# Bistability criterion of the driven Kerr resonator

## 1. Premises and conventions

I consider one mode of a resonator, with annihilation operator $a$, commutator $[a,a^\dagger]=1$ and low-intensity resonance frequency $\omega_c$. Frequencies are angular. I work from four premises.

1. The mode has an instantaneous Kerr interaction of real strength $U\neq0$ and couples to no other resonator mode.
2. A coherent field of frequency $\omega_L$ drives it, in the rotating-wave approximation. I choose the phase of $a$ so that the drive amplitude $F$ is real and positive.
3. Photons escape into Markovian reservoirs at zero temperature. The energy decay rate $\kappa=\kappa_e+\kappa_i>0$ is the sum of the rate $\kappa_e$ into a waveguide and an internal rate $\kappa_i$.
4. I close the equations of motion by the mean-field replacement $\langle a^\dagger aa\rangle\to|\alpha|^2\alpha$, where $\alpha=\langle a\rangle$, and I call $N=|\alpha|^2$ the photon number.

In the laboratory frame the Hamiltonian is

$$
H_{\rm lab}/\hbar=\omega_c\,a^\dagger a+\frac U2\,a^\dagger a^\dagger aa+F\left(a\,e^{i\omega_Lt}+a^\dagger e^{-i\omega_Lt}\right).
$$

The unitary transformation $\exp(i\omega_Lt\,a^\dagger a)$ removes the time dependence of the drive and subtracts $\omega_La^\dagger a$. The Kerr term commutes with $a^\dagger a$ and is unchanged. With the detuning $\Delta=\omega_L-\omega_c$, which is positive for a drive above the resonance, I obtain

$$
H/\hbar=-\Delta\,a^\dagger a+\frac U2\,a^\dagger a^\dagger aa+F(a+a^\dagger). \tag{1}
$$

By premise 3 the density operator obeys the Lindblad equation

$$
\dot\rho=-\frac i\hbar[H,\rho]+\kappa\left(a\rho a^\dagger-\tfrac12a^\dagger a\rho-\tfrac12\rho a^\dagger a\right). \tag{2}
$$

## 2. The mean-field equation

I multiply Eq. (2) by $a$ and take the trace. The Hamiltonian part gives $-i\langle[a,H]\rangle/\hbar$, for which I need

$$
[a,a^\dagger a]=a,\qquad [a,a^\dagger a^\dagger aa]=2a^\dagger aa,\qquad [a,a+a^\dagger]=1.
$$

By cyclic invariance of the trace, the loss part gives

$$
\kappa\left\langle a^\dagger aa-\tfrac12aa^\dagger a-\tfrac12a^\dagger aa\right\rangle=\frac\kappa2\left\langle[a^\dagger,a]\,a\right\rangle=-\frac\kappa2\langle a\rangle .
$$

The sum of the two parts is

$$
\frac{d\langle a\rangle}{dt}=\left(i\Delta-\frac\kappa2\right)\langle a\rangle-iU\langle a^\dagger aa\rangle-iF .
$$

Premise 4 turns this into a closed equation,

$$
\dot\alpha=\left[i\left(\Delta-U|\alpha|^2\right)-\frac\kappa2\right]\alpha-iF. \tag{3}
$$

Since $\Delta-UN=\omega_L-(\omega_c+UN)$, the occupied mode resonates at $\omega_c+UN$. I use this shift in Section 7 to identify $U$.

## 3. Steady states

Setting $\dot\alpha=0$ in Eq. (3) gives

$$
\alpha=\frac{F}{\Delta-UN+i\kappa/2}, \tag{4}
$$

and the squared modulus of this relation is

$$
N\left[(\Delta-UN)^2+\frac{\kappa^2}{4}\right]=F^2. \tag{5}
$$

Every steady state supplies a positive root of Eq. (5). Conversely, each positive root fixes one amplitude through Eq. (4), and that amplitude satisfies $|\alpha|^2=N$. Counting steady states is therefore the same as counting positive roots of a cubic.

To treat both signs of $U$ together I define

$$
x=\frac{2|U|N}{\kappa},\qquad d=\frac{2\Delta\,\mathrm{sgn}\,U}{\kappa},\qquad y=\frac{8|U|F^2}{\kappa^3}.
$$

Then $\Delta-UN=(\kappa/2)(d-x)\,\mathrm{sgn}\,U$, and Eq. (5) becomes

$$
y=f(x)\equiv x\left[(d-x)^2+1\right],\qquad x>0. \tag{6}
$$

## 4. When there are three roots

The function $f$ vanishes at $x=0$ and grows without bound, so each drive $y>0$ has at least one steady state. It has just one if $f$ increases strictly on $x>0$. I therefore examine the slope,

$$
f'(x)=3x^2-4dx+d^2+1=3\left(x-\frac{2d}{3}\right)^2+1-\frac{d^2}{3}. \tag{7}
$$

There are three cases.

- For $d\le0$, the first form of Eq. (7) is positive for all $x\ge0$, and the steady state is unique.
- For $0<d\le\sqrt3$, the second form is positive, apart from a single zero when $d=\sqrt3$. The function still increases strictly, and the steady state is unique.
- For $d>\sqrt3$, the slope has two distinct zeros.

In the third case these turning points are

$$
x_\pm=\frac{2d\pm r}{3},\qquad r=\sqrt{d^2-3}. \tag{8}
$$

Both are positive because $r<d$. The function rises to a local maximum at $x_-$, falls to a local minimum at $x_+$, and rises again. I call the ranges $x<x_-$, $x_-<x<x_+$ and $x>x_+$ the lower, middle and upper branches.

In the original variables, the condition $d>\sqrt3$ and the turning points read

$$
\boxed{\;\Delta\,\mathrm{sgn}\,U>\frac{\sqrt3}{2}\,\kappa,\qquad UN_{\rm turn}=\frac{2\Delta\pm\sqrt{\Delta^2-3\kappa^2/4}}{3}\;} \tag{9}
$$

For $U>0$ the plus sign gives the larger photon number, and for $U<0$ the minus sign does. The drive must be detuned toward the side to which the Kerr shift moves the resonance.

### The window of drive strengths

To find the heights of the two extrema I substitute $x=z+2d/3$, which removes the quadratic term of the cubic:

$$
f=z^3-\frac{r^2}{3}z+\frac{2}{27}\left(d^3+9d\right). \tag{10}
$$

The turning points lie at $z=\pm r/3$, where the first two terms add up to $\mp2r^3/27$. Hence

$$
y_\uparrow\equiv f(x_-)=\frac{2}{27}\left(d^3+9d+r^3\right),\qquad
y_\downarrow\equiv f(x_+)=\frac{2}{27}\left(d^3+9d-r^3\right). \tag{11}
$$

A drive strictly between these values meets each of the three monotonic branches once. Thus **three distinct steady states exist if and only if $d>\sqrt3$ and $y_\downarrow<y<y_\uparrow$.** At either edge of the window two of them merge, and outside it one remains.

### The threshold

The width of the window is $4r^3/27$, which shrinks to zero as $d\to\sqrt3$. The window closes at $x_c=2/\sqrt3$ and $y_c=8/(3\sqrt3)$, that is, at

$$
N_c=\frac{\kappa}{\sqrt3\,|U|},\qquad F_c^2=\frac{\kappa^3}{3\sqrt3\,|U|}. \tag{12}
$$

To see that no other detuning lowers this drive, I differentiate the edges $f(x_\pm)$ with respect to $d$. The contribution from the motion of $x_\pm$ vanishes because $f'(x_\pm)=0$. What remains is

$$
\left.\frac{\partial f}{\partial d}\right|_{x_\pm}=2x_\pm(d-x_\pm)=\frac23\,x_\pm(d\mp r)>0 .
$$

Both edges rise with $d$, so three steady states require $F>F_c$.

## 5. Linear stability

I write $\alpha(t)=\alpha+\epsilon(t)$, with $\alpha$ now a steady state. To first order the nonlinear term $|\alpha|^2\alpha$ changes by $2N\epsilon+\alpha^2\epsilon^*$. Equation (3) and its complex conjugate then give

$$
\frac{d}{dt}\begin{pmatrix}\epsilon\\ \epsilon^*\end{pmatrix}=M\begin{pmatrix}\epsilon\\ \epsilon^*\end{pmatrix},\qquad
M=\begin{pmatrix}i(\Delta-2UN)-\kappa/2&-iU\alpha^2\\ iU\alpha^{*2}&-i(\Delta-2UN)-\kappa/2\end{pmatrix}.
$$

The trace is $-\kappa$. The determinant is

$$
\det M=\frac{\kappa^2}{4}+(\Delta-2UN)^2-U^2N^2=\frac{\kappa^2}{4}\left[1+(d-2x)^2-x^2\right]=\frac{\kappa^2}{4}f'(x),
$$

where the last step uses Eq. (7). The eigenvalues solve $\lambda^2+\kappa\lambda+\det M=0$, so

$$
\lambda_\pm=\frac\kappa2\left[-1\pm\sqrt{1-f'(x)}\right]. \tag{13}
$$

The slope of the steady-state curve thus decides the stability.

- For $f'>1$, the eigenvalues are complex with real part $-\kappa/2$, and a small perturbation decays while oscillating.
- For $0<f'\le1$, both eigenvalues are real and negative, and a small perturbation decays.
- For $f'<0$, the square root exceeds 1, so $\lambda_+>0>\lambda_-$ and the state is a saddle.

The slope is positive on the lower and upper branches and negative on the middle one. **The outer branches are stable, and the middle branch is unstable.** At the turning points $\lambda_+$ passes through zero.

By Eq. (7) the most negative slope is $1-d^2/3$, reached at $x=2d/3$. The largest growth rate on the middle branch is therefore $|\Delta|/\sqrt3-\kappa/2$, which vanishes at the boundary of criterion (9).

## 6. Long-time behaviour and hysteresis

To exclude other attractors I treat Eq. (3) as a flow in the plane. With $\alpha=u+iv$ and $\delta=\Delta-U(u^2+v^2)$,

$$
\dot u=-\frac\kappa2u-\delta v,\qquad \dot v=\delta u-\frac\kappa2v-F .
$$

These equations give $\dot N=-\kappa N-2Fv$, which is negative whenever $|\alpha|>2F/\kappa$. Every trajectory is therefore bounded at later times.

The divergence of the flow is

$$
\frac{\partial\dot u}{\partial u}+\frac{\partial\dot v}{\partial v}=\left(-\frac\kappa2+2Uuv\right)+\left(-\frac\kappa2-2Uuv\right)=-\kappa .
$$

A closed curve made of trajectories would have zero flux through it, whereas the divergence theorem gives $-\kappa$ times the enclosed area. No such curve exists. For a smooth planar flow with finitely many fixed points, the Poincaré–Bendixson theorem then implies that every bounded trajectory tends to a steady state. Inside the window, all initial amplitudes off the stable curve of the saddle end on the lower or the upper branch.

Now I raise the drive at fixed $d>\sqrt3$, slowly enough that the field follows a stable branch as long as that branch exists. The lower branch ends at $y_\uparrow$, where Eq. (10) factorises as

$$
f-y_\uparrow=\left(z+\frac r3\right)^2\left(z-\frac{2r}{3}\right).
$$

The field must pass to the remaining root, so it jumps from $x_-$ to $x=2(d+r)/3$. On lowering the drive, the upper branch ends at $y_\downarrow$. The same factorisation with $r\to-r$ shows a jump from $x_+$ to $x=2(d-r)/3$. The two jumps occur at different drives and enclose a hysteresis loop.

## 7. A ring coupled to a waveguide

### Drive and transmission

I normalise the waveguide amplitudes so that their squared moduli are photon fluxes. My input-output convention is a drive term $-\sqrt{\kappa_e}\,\alpha_{\rm in}$ in $\dot\alpha$, together with $\alpha_{\rm out}=\alpha_{\rm in}+\sqrt{\kappa_e}\,\alpha$. Choosing $\alpha_{\rm in}=is$ with $s>0$ reproduces Eq. (3) with $F=\sqrt{\kappa_e}\,s$. I convert photon numbers and fluxes to energies and powers with the photon energy $\hbar\omega_c$, so the input power is

$$
P=\hbar\omega_cs^2=\frac{\hbar\omega_cF^2}{\kappa_e}=\frac{\hbar\omega_c\kappa^3}{8|U|\kappa_e}\,y. \tag{14}
$$

Equation (4) gives $\alpha_{\rm out}/\alpha_{\rm in}=1-i\kappa_e/(\delta+i\kappa/2)$. With the coupling fraction $\eta=\kappa_e/\kappa$, the power transmission is

$$
T=1-\frac{\kappa_e\kappa_i}{\delta^2+\kappa^2/4}=1-\frac{4\eta(1-\eta)}{(d-x)^2+1}. \tag{15}
$$

By Eq. (5) this equals $1-\kappa_iN/s^2$. For $\kappa_i>0$, coexisting states therefore have different transmissions.

### The Kerr constant

I model the ring as a loop of radius $R$ and length $L=2\pi R$. It carries one travelling wave whose intensity $I$ is uniform over an area $A$, so that the mode volume is $V=AL$. I take the index to be $n_0+n_2I$, with a dispersionless $n_0$ and an instantaneous electronic coefficient $n_2$, at fixed temperature.

The resonance of azimuthal order $m$ satisfies $(n_0+n_2I)\,\omega L/c=2\pi m$. Thus $\omega_c=mc/(n_0R)$, and to first order in $n_2I/n_0$ the resonance shifts by $-\omega_cn_2I/n_0$.

The stored energy $\hbar\omega_cN$ passes a cross-section once per round-trip time $n_0L/c$, so $I=\hbar\omega_cNc/(n_0V)$. Equating the shift to $UN$ gives

$$
U=-\frac{\hbar\omega_c^2\,c\,n_2}{n_0^2V}. \tag{16}
$$

For $n_2>0$ the constant $U$ is negative, and criterion (9) requires a drive below the resonance, $\Delta<-\sqrt3\,\kappa/2$. I insert Eqs. (12) and (16) into Eq. (14) and introduce the loaded quality factor $Q=\omega_c/\kappa$ and the vacuum wavelength $\lambda_0=2\pi c/\omega_c$. The threshold power becomes

$$
P_c=\frac{2\pi\,n_0^2V}{3\sqrt3\,\eta\,Q^2\lambda_0\,|n_2|}. \tag{17}
$$

This result holds under premises 1 to 4 and the ring model just stated.

## 8. Numerical illustration: a model Si₃N₄ microring

I represent a silicon nitride microring by the following assumed parameters. The results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Linear index $n_0$ | 2.0 |
| Electronic Kerr index $n_2$ | 2.5 × 10⁻¹⁹ m²/W |
| Radius $R$ | 50 µm |
| Mode area $A$ | 1 µm² |
| Azimuthal order $m$ | 400 |
| Loaded quality factor $Q$ | 10⁶ |
| Coupling fraction $\eta$ | 0.5 |

The resonance lies at a wavelength of 1571 nm, the mode volume is 314 µm³, and the linewidth $\kappa/2\pi$ is 191 MHz. Equation (16) gives $U/2\pi=$ −1.44 Hz.

Bistability requires the drive to lie more than 165 MHz below the low-intensity resonance. At the threshold the ring holds $N_c=$ 7.65 × 10⁷ photons, and the input power is $P_c=$ 7.74 mW.

I now choose $\Delta/\kappa=$ −1.5, which corresponds to $d=$ 3.0. Equations (11) and (14) place the window between 14.6 mW and 25.6 mW. On a slow upward sweep the photon number jumps at the upper edge from 7.85 × 10⁷ to 2.41 × 10⁸. On the way back it drops at the lower edge from 1.87 × 10⁸ to 2.43 × 10⁷.

How does this window open as the detuning grows? The figure shows the input power that sustains $N$ photons in the model ring, from Eqs. (6) and (14): it rises steadily for $d=1$ and has a horizontal tangent at $N_c$ for $d=\sqrt3$. For $d=$ 3.0 it falls along the unstable middle branch, so every power between the edges at 14.6 mW and 25.6 mW meets the curve three times.

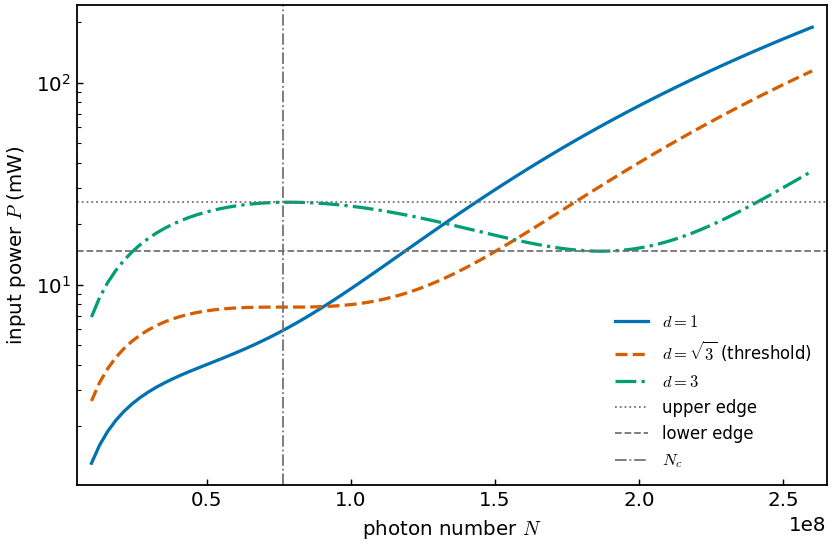

For an input power of 20 mW, inside the window, the scaled drive is $y=$ 3.98. I solve Eq. (6) on each branch and evaluate Eqs. (13) and (15):

| Branch | $x$ | $N$ | $f'(x)$ | $\lambda_\pm/\kappa$ | $T$ |
|---|---|---|---|---|---|
| Lower | 0.581 | 3.85 × 10⁷ | 4.04 | $-1/2\,\pm$ 0.872 $i$ | 0.854 |
| Middle | 2.01 | 1.33 × 10⁸ | −2.00 | 0.366 and −1.37 | 0.495 |
| Upper | 3.41 | 2.26 × 10⁸ | 3.96 | $-1/2\,\pm$ 0.860 $i$ | 0.143 |

A small displacement from the middle state along its unstable direction grows by a factor $e$ in 2.28 ns. Small perturbations of the two outer states oscillate and decay with the amplitude time constant $2/\kappa=$ 1.67 ns. At this one power and detuning, the model ring transmits the fraction 0.854 of the input if the power was raised slowly from below the window, and the fraction 0.143 if it was lowered slowly from above.